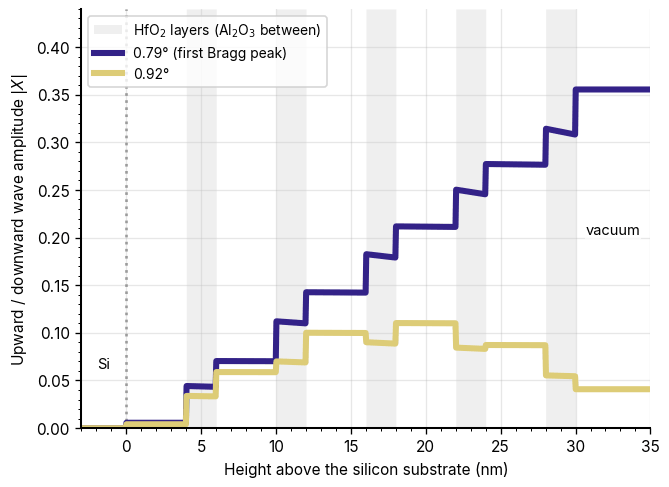

> **Q:** I have this calculated plot for five HfO₂/Al₂O₃ bilayers on silicon (Cu Kα₁, sharp interfaces). If I work at 0.92°, how many bilayers are worth having? Can I read that off, or must I rerun the model for every stack?

You can read it off. $|X|$ is worked out from the substrate upward, so layers added later don't change the values below them. Each white alumina strip therefore tells you what the layers beneath it reflect, as seen from alumina that continues upward.

Follow the upward wave along the yellow curve. It starts from nothing, because no wave returns from deep in the silicon, and picks up a very weak echo at the substrate surface. Then it passes the grey hafnia bands, each of which adds an echo of its own. Find the highest yellow plateau in a white strip and count the grey bands below it. That count is your answer.

To see why the climb ends there, get the phase slip from the first two plateaus above hafnia. I read 0.059 (6–10 nm) and 0.100 (12–16 nm). Two equal echoes with a phase difference $\varphi$ add up to $2\cos(\varphi/2)$ times one of them, so

$$\cos\frac{\varphi}{2}=\frac{0.100}{2\times0.059}\approx0.85,\qquad \varphi\approx64^\circ .$$

Now send the wave on upward:

- **Third band.** The wave from the two bands below is on average $1.5\varphi\approx96^\circ$ out of phase with the new echo. Adding the two as arrows gives $\sqrt{0.100^2+0.059^2+2(0.100)(0.059)\cos96^\circ}\approx0.11$, a gain of only about a tenth.
- **Fourth band.** The mismatch is now $2\varphi\approx128^\circ$. The new echo partly cancels what has been collected, and the sum should come to about 0.087. Check that against the 24–28 nm strip.

In general, $M$ equal echoes add up in proportion to $\sin(M\varphi/2)$, which is largest at $M=180^\circ/\varphi\approx2.8$. The nearest whole number should match your count.

Try the same on the dark blue curve and you get $0.143/(2\times0.070)\approx1.02$, which no cosine can be. Near the Bragg peak the slip is so small that the neglected substrate echo, or a slight misreading, swamps it. What you can say there is that every band drawn still raises the wave, so at 0.79° all five earn their place.

One caution before you order the deposition: the count holds for a laminate under alumina. If your film ends in vacuum, the top surface adds an echo too, and at 0.92° the total is small enough for that to matter. Run the recursion once more with the shortened stack and its real top surface, then square the vacuum plateau to get the reflectivity.